# Hydrogen adsorption and the ripple period of a strained SiGe film

## Problem

A coherent $\mathrm{Si}_{0.7}\mathrm{Ge}_{0.3}$ film on a thick silicon substrate is held at 700 °C, that is $T$ = 973.15 K, in H₂ at atmospheric pressure, $p$ = 101325 Pa. Growth is paused, so no solid is deposited, evaporated or etched. I want to know how far adsorbed hydrogen lowers the surface free energy, and how far this shifts the period of the ripples that the compressed film develops.

I describe the film by a model with the assumed parameters below. All my numerical results belong to this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| In-plane strain of the flat film | $\varepsilon$ | −0.012 |
| Young's modulus of film and substrate | $E$ | 120 GPa |
| Poisson's ratio of film and substrate | $\nu$ | 0.25 |
| Free energy of the clean surface | $g_0$ | 1.2 J m⁻² |
| Adsorption sites per area | $N$ | 7 × 10¹⁸ m⁻² |
| Adsorption constant at $T$ | $K$ | 0.004 Pa⁻¹ |

My premises, which also set the range of validity, are these:

1. The gas is ideal. Each H₂ molecule adsorbs as two atoms on identical, independent sites that hold at most one atom each. The adsorbed layer stays in equilibrium with the gas while the surface changes shape.
2. The quantities $g_0$, $N$ and $K$ do not depend on surface orientation, curvature, film thickness or strain. Both $g_0$ and $N$ refer to the area of the rippled surface, measured in the lattice of the flat strained film. Surface stress is left out, so the surface is free of traction.
3. Film and substrate are isotropic, linearly elastic and free of dislocations. The film has a uniform, fixed composition up to its surface, and hydrogen changes neither $\varepsilon$ nor the elastic constants.
4. The ripple amplitude is small compared with both the wavelength and the film thickness. I keep stresses to first order in the amplitude and energies to second order.
5. The shape changes by surface diffusion, with a positive, isotropic mobility that may depend on the hydrogen coverage.

**(a)** Derive the coverage $\theta(p)$ and the surface free energy $g(p)$, and evaluate them.

**(b)** Derive the critical wavelength $\lambda_c$ above which a ripple lowers the free energy. Evaluate it for the clean surface and in hydrogen.

**(c)** Find the period of the fastest-growing ripple in both cases.

**(d)** Decide whether a ripple of period $L$ = 120 nm grows or decays in each case, and find the hydrogen pressure at which it is neutral.

**(e)** Find how $\lambda_c$ varies with pressure and how sensitive the shift is to the assumed $K$.

## Solution

### (a) Coverage and surface free energy

The surface exchanges hydrogen with a reservoir at fixed temperature and chemical potential. The work needed to create unit area is therefore the surface excess of the grand potential per area, and this is what I call $g$.

A patch of area $A$ has $S=NA$ sites. Let $\zeta$ be the partition function of an occupied site relative to an empty one, binding energy included, and let $\mu_{\mathrm H}$ be the chemical potential per hydrogen atom. There are $\binom{S}{n}$ ways to place $n$ atoms, so the grand partition function of the layer is

$$\Xi=\sum_{n=0}^{S}\binom{S}{n}u^n=(1+u)^S,\qquad u=\zeta\,e^{\mu_{\mathrm H}/k_BT}. \tag{1}$$

Equilibrium of the dissociation requires $2\mu_{\mathrm H}=\mu_{\mathrm{H_2}}$. For the ideal gas, $\mu_{\mathrm{H_2}}=\mu^\circ+k_BT\ln(p/p^\circ)$, where $\mu^\circ$ is the value at a reference pressure $p^\circ$. Hence

$$u=\sqrt{Kp},\qquad K=\frac{\zeta^2}{p^\circ}\,e^{\mu^\circ/k_BT}. \tag{2}$$

This fixes my convention: $K$ refers to one H₂ molecule and two sites, and has the unit of inverse pressure. The mean number of adsorbed atoms is $u\,\partial\ln\Xi/\partial u$, and dividing by $S$ gives the dissociative Langmuir isotherm

$$\theta=\frac{\sqrt{Kp}}{1+\sqrt{Kp}}. \tag{3}$$

The layer adds $-k_BT\ln\Xi$ to the clean-surface term $g_0A$. Per unit area,

$$g(p)=g_0-Nk_BT\,\ln\!\left(1+\sqrt{Kp}\right). \tag{4}$$

To check the factors I differentiate (4):

$$\frac{dg}{d\ln p}=-\tfrac12\,Nk_BT\,\theta. \tag{5}$$

This is the Gibbs adsorption equation $dg=-N\theta\,d\mu_{\mathrm H}$ with $d\mu_{\mathrm H}=\tfrac12k_BT\,d\ln p$. The factor one half appears because each atom carries half the chemical potential of a molecule.

With the data, $Kp$ = (0.004 Pa⁻¹)(101325 Pa) = 405, so $\sqrt{Kp}$ = 20.1 and $\theta$ = 0.953. The energy scale of the layer is

$Nk_BT$ = (7 × 10¹⁸ m⁻²)(1.344 × 10⁻²⁰ J) = 0.0941 J m⁻².

The logarithm in (4) equals 3.05, which makes the lowering 0.287 J m⁻². Thus

$g$ = 1.2 J m⁻² − 0.287 J m⁻² = **0.913 J m⁻²**, and $g/g_0$ = **0.761**.

The result is positive, as I require of $g$ in the steps that follow.

### (b) Critical wavelength

**Flat film.** I put the mean surface at $z=0$, with the solid below it, and count tension as positive. The flat film has $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon$ and $\sigma_{zz}=0$. Hooke's law then gives the biaxial stress

$$\sigma_{xx}=\sigma_{yy}=\sigma=\frac{E\varepsilon}{1-\nu}. \tag{6}$$

I now give the surface the profile $h(x)=a\cos qx$, with $q=2\pi/\lambda>0$. This rearranges the solid without changing its amount. Angle brackets will denote an average over one period.

**Surface term.** The area per unit projected area is

$$\left\langle\sqrt{1+h'^2}\right\rangle=1+\tfrac14a^2q^2$$

to second order in $a$. By premises 1 and 2, the added area brings $N$ sites per unit area, and these fill from the gas to the same coverage $\theta$. Its cost per unit area is therefore $g(p)$, and the change per projected area is

$$\Delta G_{\mathrm s}=\tfrac14\,g(p)\,a^2q^2. \tag{7}$$

**Stress under the ripple.** Film and substrate share their elastic constants, and the uniform misfit is already contained in (6). The additional stress $\delta\sigma_{ij}$ thus obeys the equations of a homogeneous half-space. Nothing varies along $y$ and the substrate fixes the length in that direction, so the perturbation is one of plane strain, $\delta\varepsilon_{yy}=0$.

I use an Airy function $\phi$, with $\delta\sigma_{xx}=\partial_z^2\phi$, $\delta\sigma_{zz}=\partial_x^2\phi$ and $\delta\sigma_{xz}=-\partial_x\partial_z\phi$. Compatibility requires $\nabla^4\phi=0$. The solution that has the symmetry of the ripple and decays into the solid is

$$\phi=(C+Dz)\,e^{qz}\cos qx .$$

To first order the outward normal has the components $(n_x,n_z)=(-h',1)$. Zero traction then means, at $z=0$,

$$\delta\sigma_{zz}=0,\qquad \delta\sigma_{xz}=\sigma h'=-\sigma aq\sin qx .$$

The first condition gives $C=0$. With that, $\delta\sigma_{xz}=Dq\sin qx$ at the surface, and the second gives $D=-\sigma a$. It follows that

$$\delta\sigma_{xx}=-\sigma aq\,(2+qz)\,e^{qz}\cos qx, \tag{8}$$

which at the surface is $-2\sigma qh$. The magnitude of the stress falls at the crests and rises in the troughs.

**Elastic term.** The first-order change of the elastic energy density is $\delta w=\sigma\,(\delta\varepsilon_{xx}+\delta\varepsilon_{yy})$. At the surface, plane strain and $\delta\sigma_{zz}=0$ give $\delta\varepsilon_{xx}=(1-\nu^2)\,\delta\sigma_{xx}/E$. Therefore

$$\delta w=-2Uqh,\qquad U\equiv\frac{(1-\nu^2)\,\sigma^2}{E}=\frac{1+\nu}{1-\nu}\,E\varepsilon^2. \tag{9}$$

Adding a thin coherent layer to a traction-free surface raises the elastic energy by the local energy density times the added volume. Raising the amplitude from $a'$ to $a'+da'$ adds a layer of signed thickness $da'\cos qx$. The uniform part of the energy density averages to zero against this cosine, which leaves

$$\Delta G_{\mathrm{el}}=\int_0^a\left\langle-2Uq\,a'\cos^2qx\right\rangle da'=-\tfrac12\,Uqa^2. \tag{10}$$

**Balance.** The sum of (7) and (10) is

$$\Delta G=\tfrac14\,a^2q\,\bigl[g(p)\,q-2U\bigr]. \tag{11}$$

It is negative for $q<q_c=2U/g$, that is, for wavelengths longer than

$$\lambda_c(p)=\frac{\pi g(p)}{U}=\frac{\pi(1-\nu)\,g(p)}{(1+\nu)\,E\varepsilon^2}. \tag{12}$$

By premise 3, $U$ is the same with and without hydrogen. It cancels from the ratio of the two critical wavelengths:

$$\boxed{\;\frac{\lambda_c(p)}{\lambda_c(0)}=\frac{g(p)}{g_0}=1-\frac{Nk_BT}{g_0}\,\ln\!\left(1+\sqrt{Kp}\right)\;} \tag{13}$$

The fractional shift is thus independent of the strain and of the elastic constants.

For the numbers, (6) gives $\sigma$ = −1.92 GPa, and (9) gives

$U$ = 1.67 × (120 GPa) × (0.012)² = 28.8 MPa = 2.88 × 10⁷ J m⁻³.

A surface energy in J m⁻² divided by $U$ in J m⁻³ is a length. For the clean surface,

$\lambda_c(0)$ = π (1.2 J m⁻²)/(2.88 × 10⁷ J m⁻³) = **131 nm**,

and in atmospheric hydrogen,

$\lambda_c(p)$ = π (0.913 J m⁻²)/(2.88 × 10⁷ J m⁻³) = **99.6 nm**.

Adsorption shortens the critical wavelength by 31.3 nm, or 23.9 %.

### (c) Fastest-growing period

To select a period I need the rate at which each wavelength grows. Let $P(x)$ be the free energy per volume of solid added at $x$, measured from its value on the flat film. It has the elastic part $\delta w$ and the capillary part $g\kappa$, where the curvature $\kappa=-h''$ is positive on a crest:

$$P=\delta w+g\kappa=(gq^2-2Uq)\,h .$$

This agrees with (11), since $\langle P\cos qx\rangle=\partial\Delta G/\partial a$.

Surface diffusion carries a volume flux $j=-M\,\partial_xP$ per unit length of ripple crest, where the mobility $M$ has the unit m⁶ J⁻¹ s⁻¹. The coverage is uniform by premises 1 and 2, so $M$ is uniform too. Conservation of the solid gives $\partial_th=-\partial_xj=M\,\partial_x^2P$. The amplitude then varies as $e^{st}$, with

$$s(q)=Mq^3\,(2U-gq). \tag{14}$$

Setting $ds/dq=Mq^2(6U-4gq)$ to zero gives the maximum at $q_m=3U/(2g)=\tfrac34q_c$. Hence

$$\lambda_m=\tfrac43\,\lambda_c=\frac{4\pi g}{3U},\qquad s_m=\frac{27}{16}\,\frac{MU^4}{g^3}. \tag{15}$$

The mobility has dropped out of $\lambda_m$. The fastest-growing period therefore falls in the ratio (13), whatever hydrogen does to $M$. It goes from **175 nm** on the clean surface to **133 nm** in atmospheric hydrogen.

The peak rate does contain the mobility. With $M_0$ for the clean surface,

$$\frac{s_m(p)}{s_m(0)}=\frac{M}{M_0}\left(\frac{g_0}{g}\right)^3,$$

and the second factor equals 2.27. In this model hydrogen speeds up the fastest ripple if $M/M_0$ exceeds 0.441, and slows it if $M/M_0$ lies below that value.

### (d) A ripple of given period

For $L$ = 120 nm the wavenumber is $q=2\pi/L$ = 5.24 × 10⁷ m⁻¹. By (14), the ripple grows if the capillary term $gq$ is smaller than $2U$ = 57.6 MPa.

- On the clean surface $g_0q$ = 62.8 MPa. This exceeds $2U$, so the ripple **decays**.
- In atmospheric hydrogen $gq$ = 47.8 MPa. This is below $2U$, so the ripple **grows**.

The ripple is neutral when $\lambda_c=L$, which by (12) requires $g=g^*=UL/\pi$ = 1.100 J m⁻². Solving (4) for the pressure, which is possible because $g^*<g_0$, I get

$$p^*=\frac1K\left[\exp\!\left(\frac{g_0-g^*}{Nk_BT}\right)-1\right]^2. \tag{16}$$

The exponent is (0.0999 J m⁻²)/(0.0941 J m⁻²) = 1.06, so the bracket equals 1.893. Then

$p^*$ = (1.893)²/(0.004 Pa⁻¹) = **896 Pa**,

where the coverage is 0.654. Since $g$ decreases monotonically with $p$ by (5), this ripple decays at lower pressures and grows at higher ones.

### (e) Dependence on pressure and on the adsorption constant

I evaluate (3), (4), (12) and (15) at several pressures, keeping temperature and strain fixed.

| $p$ (Pa) | $\theta$ | $g$ (J m⁻²) | $\lambda_c$ (nm) | $\lambda_m$ (nm) |
|---|---|---|---|---|
| 0 | 0 | 1.200 | 130.9 | 174.5 |
| 100 | 0.387 | 1.154 | 125.9 | 167.8 |
| 1000 | 0.667 | 1.097 | 119.6 | 159.5 |
| 10000 | 0.863 | 1.013 | 110.5 | 147.3 |
| 101325 | 0.953 | 0.913 | 99.6 | 132.8 |

Combining (5) with (12) gives the local slope

$$\frac{d\lambda_c}{d\log_{10}p}=-\frac{\pi\ln 10}{2}\,\frac{Nk_BT}{U}\,\theta. \tag{17}$$

At atmospheric pressure $\lambda_c$ falls at a rate of 11.3 nm per decade, and the limit of this rate for $\theta\to1$ is 11.8 nm per decade. The wavelength thus keeps falling as the coverage saturates. By the Gibbs equation, the fall of $g$ is the amount adsorbed per area, $N\theta$, times the rise of $\mu_{\mathrm H}$, and $\mu_{\mathrm H}$ continues to rise with $\ln p$ after the sites have nearly filled.

Compared with their clean-surface values, $\lambda_c$ and $\lambda_m$ are barely shorter at low pressure, but they fall almost linearly in $\log p$ once $Kp\gg1$. The plot shows both at $T$ = 973.15 K, $\varepsilon$ = −0.012 and $K$ = 0.004 Pa⁻¹. The curve for $\lambda_c$ crosses the period $L$ = 120 nm at $p^*$ = 896 Pa, where the ripple of part (d) changes from decay to growth.

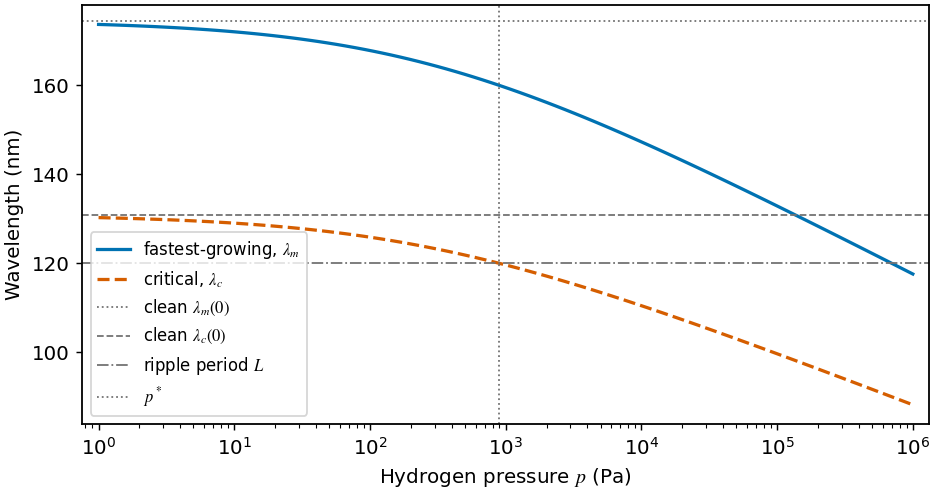

The constant $K$ enters (13) through the product $Kp$, so changing it by some factor has the same effect as changing the pressure by that factor. A value of $K$ ten times smaller than I assumed gives a wavelength ratio of 0.843 at atmospheric pressure, and a value ten times larger gives 0.673. Across these two decades in $K$, hydrogen shortens both the critical and the fastest-growing period of the model film by between 16 % and 33 %.